\section*{Euler relation and Gibbs--Duhem equation from homogeneity}

\textbf{Premises and conventions.} A uniform bulk phase has entropy $S$, volume $V>0$ and particle numbers $N_1,\dots,N_c$, treated as continuous. Its energy $U(S,V,N_1,\dots,N_c)$ is twice continuously differentiable. Interactions are short-ranged and surface energies are omitted, so that $U$ is taken as homogeneous of first order:
\begin{equation}
U(\lambda S,\lambda V,\lambda N_i)=\lambda\,U(S,V,N_i),\qquad \lambda>0. \label{hom}
\end{equation}
The intensive variables are defined by
\begin{equation}
T=\frac{\partial U}{\partial S},\qquad P=-\frac{\partial U}{\partial V},\qquad \mu_i=\frac{\partial U}{\partial N_i}, \label{def}
\end{equation}
each derivative at fixed remaining arguments. Hence $dU=T\,dS-P\,dV+\sum_i\mu_i\,dN_i$. The Boltzmann constant is $k$, the speed of light $c_0$; $c$ counts components.

\subsection*{Problem 1: equations of state}
Show that $T$, $P$ and $\mu_i$ are homogeneous of order zero.

\textbf{Solution.} Differentiate \eqref{hom} with respect to $S$ at fixed $\lambda$. The chain rule gives
\begin{equation}
\lambda\,T(\lambda S,\lambda V,\lambda N_i)=\lambda\,T(S,V,N_i).
\end{equation}
Divide by $\lambda$: $T$ is unchanged by scaling. Differentiation with respect to $V$ and $N_i$ gives the same for $P$ and $\mu_i$. With $\lambda=1/V$, each intensive variable becomes a function of the $c+1$ densities $S/V$ and $N_i/V$.

\subsection*{Problem 2: Euler relation}
Express $U$ through the variables and their conjugates.

\textbf{Solution.} Differentiate \eqref{hom} with respect to $\lambda$ at fixed $S,V,N_i$, then set $\lambda=1$. The left side yields $S\,\partial U/\partial S+V\,\partial U/\partial V+\sum_iN_i\,\partial U/\partial N_i$, the right side $U$. With \eqref{def},
\begin{equation}
U=TS-PV+\sum_{i=1}^{c}\mu_iN_i. \label{euler}
\end{equation}
Therefore the Gibbs energy is $G=U-TS+PV=\sum_i\mu_iN_i$.

\subsection*{Problem 3: Gibbs--Duhem equation}
Find the relation among $dT$, $dP$ and $d\mu_i$.

\textbf{Solution.} The differential of \eqref{euler} is
\begin{equation}
dU=T\,dS+S\,dT-P\,dV-V\,dP+\sum_i(\mu_i\,dN_i+N_i\,d\mu_i).
\end{equation}
Subtract $dU=T\,dS-P\,dV+\sum_i\mu_i\,dN_i$:
\begin{equation}
S\,dT-V\,dP+\sum_{i=1}^{c}N_i\,d\mu_i=0. \label{gd}
\end{equation}

\subsection*{Problem 4: null vector and counting}
Collect $X=(S,V,N_1,\dots,N_c)$ and $Y=(T,-P,\mu_1,\dots,\mu_c)$. Show that the Hessian $H_{ij}=\partial^2U/\partial X_i\partial X_j$ has the null vector $X$, and count the independent intensive variables.

\textbf{Solution.} By Problem 1, $Y_i(\lambda X)=Y_i(X)$. Differentiate with respect to $\lambda$ at $\lambda=1$:
\begin{equation}
\sum_jH_{ij}X_j=0. \label{null}
\end{equation}
Since $V>0$, $X$ is not the zero vector. Thus $\det H=0$ and the rank of $H$ is at most $c+1$. Because $dY=H\,dX$, at most $c+1$ of the $c+2$ intensive variables vary independently.

Suppose the rank equals $c+1$. As $H$ is symmetric, its image consists of all $dY$ with $X\cdot dY=0$, which is \eqref{gd}. Any choice of $dT$ and $d\mu_i$ then fixes one $dP$, and the resulting $dY$ lies in the image. So $T$ and all $\mu_i$ are independent, and $P(T,\mu_i)$ obeys
\begin{equation}
\frac{\partial P}{\partial T}=\frac{S}{V},\qquad \frac{\partial P}{\partial\mu_i}=\frac{N_i}{V}.
\end{equation}

\subsection*{Problem 5: a one-component check}
A model monatomic ideal gas has, with a constant $A>0$,
\begin{equation}
U=A\,N^{5/3}V^{-2/3}\exp\!\left(\frac{2S}{3Nk}\right).
\end{equation}
Verify \eqref{euler} and find the rank of $H$.

\textbf{Solution.} The exponent is unchanged by scaling and the prefactor has order $5/3-2/3=1$, so \eqref{hom} holds. Differentiation gives
\begin{equation}
T=\frac23\,\frac{U}{Nk},\qquad P=\frac23\,\frac{U}{V},\qquad \mu=\frac53\,\frac{U}{N}-\frac{TS}{N}.
\end{equation}
Then $TS-PV+\mu N=TS-\tfrac23U+\tfrac53U-TS=U$. The first row of \eqref{null} reads
\begin{equation}
\frac23\left[S\,\frac{T}{Nk}-V\,\frac{T}{V}+N\left(\frac{T}{N}-\frac{TS}{N^2k}\right)\right]=0.
\end{equation}
The minor belonging to $S$ and $V$ is
\begin{equation}
\frac{\partial^2U}{\partial S^2}\frac{\partial^2U}{\partial V^2}-\left(\frac{\partial^2U}{\partial S\,\partial V}\right)^2=\left(\frac23\right)^3\frac{U^2}{N^2k^2V^2}>0.
\end{equation}
The rank is therefore 2: two of $T$, $P$, $\mu$ are independent.

\subsection*{Problem 6: radiation in a cavity}
Radiation fills a cavity whose walls emit and absorb photons, so the photon number $N$ is not conserved. Let $U(S,V,N)$ obey \eqref{hom} and be differentiable at its minimum over $N$, which lies at $N>0$. Reduce \eqref{euler} and \eqref{gd}.

\textbf{Solution.} At fixed $S$ and $V$, equilibrium minimises $U$ over the free internal variable $N$:
\begin{equation}
\mu=\left(\frac{\partial U}{\partial N}\right)_{S,V}=0.
\end{equation}
The minimum value $U_{\mathrm r}(S,V)=\min_NU(S,V,N)$ is itself homogeneous of first order. With $N=\lambda N'$,
\begin{equation}
U_{\mathrm r}(\lambda S,\lambda V)=\min_{N'}U(\lambda S,\lambda V,\lambda N')=\lambda\,U_{\mathrm r}(S,V).
\end{equation}
Since $\mu=0$ in every equilibrium state, also $d\mu=0$ between such states. Hence
\begin{equation}
U=TS-PV,\qquad G=0,\qquad S\,dT=V\,dP. \label{rad}
\end{equation}
This is the case $c=0$: of the two intensive variables $T$ and $P$, at most one is independent.

\subsection*{Problem 7: the fundamental relation of radiation}
The radiation is isotropic, and a photon of energy $\varepsilon$ carries momentum $\varepsilon/c_0$. Find $P(T)$ and $U(S,V)$, and inspect the Hessian.

\textbf{Solution.} Let $u=U/V$ and $s=S/V$. For photons at angle $\theta$ to the wall normal, the normal momentum flux is their energy density times $\cos^2\theta$. Averaging over the sphere counts both arriving and leaving photons:
\begin{equation}
P=u\int_0^{\pi}\cos^2\theta\,\frac{\sin\theta\,d\theta}{2}=\frac u3.
\end{equation}
From \eqref{rad}, $s=dP/dT$ and $u=Ts-P$. Insert this $u$ into $P=u/3$:
\begin{equation}
P=\frac13\left(T\frac{dP}{dT}-P\right)\quad\Rightarrow\quad \frac{dP}{P}=4\,\frac{dT}{T}.
\end{equation}
Write the integration constant as $a/3$ with $a>0$:
\begin{equation}
P=\frac a3T^4,\qquad u=aT^4,\qquad s=\frac{4a}{3}T^3. \label{t4}
\end{equation}
Eliminating $T$ gives the fundamental relation
\begin{equation}
U=\left(\frac34\right)^{4/3}a^{-1/3}S^{4/3}V^{-1/3},
\end{equation}
which has order $4/3-1/3=1$. Its Hessian is
\begin{equation}
H=\frac{4U}{9}\begin{pmatrix}1/S^2&-1/(SV)\\-1/(SV)&1/V^2\end{pmatrix},\qquad H\begin{pmatrix}S\\V\end{pmatrix}=0.
\end{equation}
It has rank 1, so $T$ alone fixes $P$.

\subsection*{Problem 8: a furnace cavity}
The evacuated cavity of a wafer-annealing furnace is modelled as a closed volume of 0.05 $\mathrm{m^3}$ with isothermal walls at 1300 K. The mode density per volume and angular frequency $\omega$, for both polarisations, is $\omega^2/(\pi^2c_0^3)$. Each mode has mean energy $\hbar\omega/(e^{\hbar\omega/kT}-1)$, with the zero-point energy left out. Find $a$, test the Euler relation numerically, and find the pressure rise and heat input on heating to 1400 K at fixed volume.

\textbf{Solution.} With $x=\hbar\omega/kT$,
\begin{equation}
u=\frac{(kT)^4}{\pi^2\hbar^3c_0^3}\int_0^\infty\frac{x^3\,dx}{e^x-1}=\frac{6\,\zeta(4)\,k^4}{\pi^2\hbar^3c_0^3}\,T^4,
\end{equation}
because expanding $1/(e^x-1)=\sum_{n\ge1}e^{-nx}$ gives the integral as $\sum_{n\ge1}6/n^4=6\,\zeta(4)$, with $\zeta$ the Riemann zeta function. Thus $a=6\,\zeta(4)\,k^4/(\pi^2\hbar^3c_0^3)$, or 7.57 × 10⁻¹⁶ $\mathrm{J\,m^{-3}\,K^{-4}}$.

At the initial temperature, \eqref{t4} gives a pressure of 7.20 × 10⁻⁴ Pa and an entropy of 1.11 × 10⁻⁷ J/K. The terms of the Euler relation are:
\begin{itemize}
\item $TS$: 1.44 × 10⁻⁴ J;
\item $PV$: 3.60 × 10⁻⁵ J;
\item $U=aT^4V$: 1.08 × 10⁻⁴ J.
\end{itemize}
Their sum rule $U-TS+PV=0$ holds, with $TS=\tfrac43U$ and $PV=\tfrac13U$.

All three terms rise steeply with temperature, and at each temperature the curve of $TS$ lies above that of $U$ by the height of $PV$. The curves show $TS$, $U$ and $PV$ of the cavity radiation against $T$ at a fixed volume of 0.05 $\mathrm{m^3}$, with vertical lines at the initial temperature $T_1$ and the final temperature $T_2$.

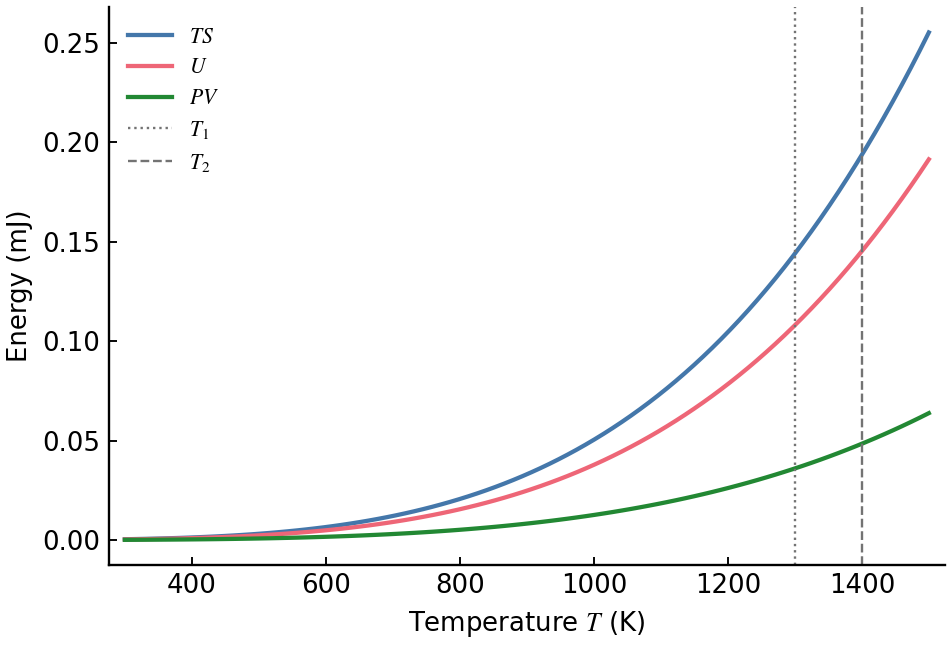

For the heating from $T_1$ to $T_2$, integrate the Gibbs--Duhem equation:
\begin{equation}
\Delta P=\int_{T_1}^{T_2}s\,dT=\frac a3\left(T_2^4-T_1^4\right).
\end{equation}
The pressure rises by 2.49 × 10⁻⁴ Pa. At fixed volume no work is done, so the heat taken up by the radiation is $Q=\Delta U=aV(T_2^4-T_1^4)$, which is 3.73 × 10⁻⁵ J.